\section{Power-law doping and linear frequency tuning}

Take a metal contact at $x=0$ on n-type GaAs, with area $A$, permittivity $\varepsilon$, elementary charge $q$ and reverse bias $V\ge 0$. The premises are fully ionised donors, no mobile charge for $0<x<W$, neutral material without field beyond $W$, and a built-in potential $\phi$ independent of $V$. The doping is
\begin{equation}
N(x)=\begin{cases}\dfrac{2B\,a^{m}}{m+2}, & 0<x<a,\\[2mm] B\,x^{m}, & x>a,\end{cases}\qquad m>-2 .
\label{eq:profile}
\end{equation}
The uniform cap keeps the doping finite at the contact. Its density is chosen so that its first moment, $\int_0^a xN\,dx=Ba^{m+2}/(m+2)$, equals that of the power law it replaces.

\subsection{General statement}

Integrating Poisson's equation twice gives, for $W\ge a$,
\begin{equation}
V+\phi=\frac{q}{\varepsilon}\int_0^W xN(x)\,dx=\frac{qB\,W^{m+2}}{(m+2)\,\varepsilon}.
\label{eq:moment}
\end{equation}
A bias step $dV=qWN(W)\,dW/\varepsilon$ uncovers the charge $dQ=qAN(W)\,dW$. Hence
\begin{equation}
C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}
=\varepsilon A\left[\frac{qB}{(m+2)\,\varepsilon\,(V+\phi)}\right]^{1/(m+2)} .
\label{eq:cap}
\end{equation}
With a constant inductance $L$, no loss and no other capacitance, the small-signal resonance obeys
\begin{equation}
f=\frac{1}{2\pi\sqrt{LC}}\propto (V+\phi)^{1/[2(m+2)]} .
\label{eq:freq}
\end{equation}
Proportionality to $V+\phi$ requires $2(m+2)=1$, so $m=-3/2$.

\subsection{Closed-form model: $m=-1$}

Write $B=K$, an areal density. The cap then has density $2K/a$, and the graded layer has $N=K/x$. The field magnitude is
\begin{equation}
E(x)=\frac{qK}{\varepsilon}\begin{cases}\ln(W/a)+2(1-x/a), & 0<x<a,\\ \ln(W/x), & a<x<W.\end{cases}
\end{equation}
The cap contributes $a\ln(W/a)+a$ to $\int_0^W E\,dx$, and the graded layer contributes $W-a-a\ln(W/a)$, both in units of $qK/\varepsilon$. The logarithms cancel, leaving
\begin{equation}
W=\frac{\varepsilon(V+\phi)}{qK},\qquad
C=\frac{qKA}{V+\phi},\qquad
f=\frac{1}{2\pi}\sqrt{\frac{V+\phi}{LqKA}} .
\label{eq:model}
\end{equation}
These are equations~(\ref{eq:moment})--(\ref{eq:freq}) at $m=-1$: the capacitance exponent is $-1$ and the frequency exponent is $1/2$.

For numbers, the static dielectric constant of GaAs is 12.87 at 300 K (compiled value, Rakita 2019). The assumed parameters are $\phi=$ 0.8 V, $K=$ 5000 $\mu$m$^{-2}$, $a=$ 100 nm, $A=$ 1000 $\mu$m$^2$ and $L=$ 1 nH. The condition $W\ge a$ becomes $V+\phi\ge$ 0.703 V, which holds from zero bias upwards.

The last column below is a second model diode with $m=-3/2$ and the same $\varepsilon$, $\phi$, $a$, $A$, $L$ and zero-bias depletion width. Its $W$ grows as $(V+\phi)^2$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$V$ (V) & $W$ (nm) & $C$ (pF) & $f$ (GHz) & $f$ (GHz)\\
 & $m=-1$ & $m=-1$ & $m=-1$ & $m=-3/2$\\
\hline
0 & 114 & 1.00 & 5.03 & 5.03\\
1.2 & 284 & 0.401 & 7.95 & 12.6\\
2.4 & 455 & 0.250 & 10.1 & 20.1\\
\hline
\end{tabular}
\end{center}

The two equal bias steps raise $f$ by 2.92 and 2.11 GHz for $m=-1$, so its tuning curve flattens. For $m=-3/2$ both steps are 7.54 GHz, as linear tuning requires.

The tuning curve for $m=-3/2$ is a straight line, while the one for $m=-1$ starts at the same frequency and falls increasingly below it as the bias grows. Plotted is the resonance frequency $f$ against the reverse bias $V$ for the two model diodes, with $\phi=$ 0.8 V, $A=$ 1000 $\mu$m$^2$, $L=$ 1 nH and a zero-bias depletion width of 114 nm held fixed.

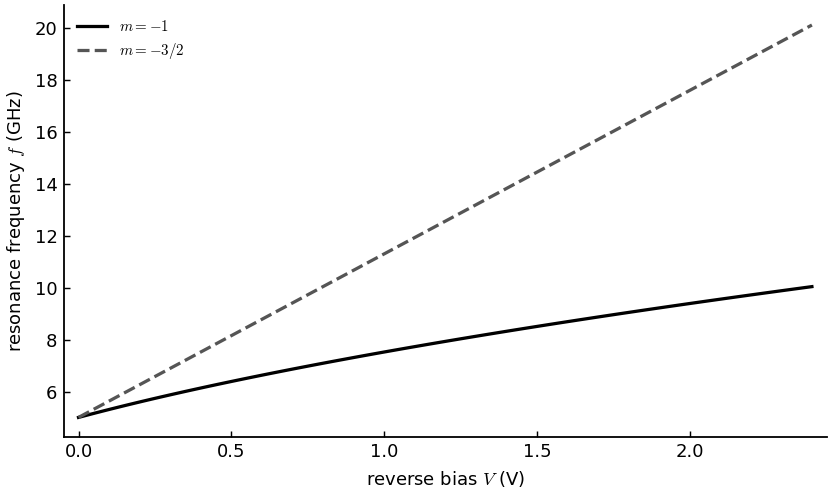

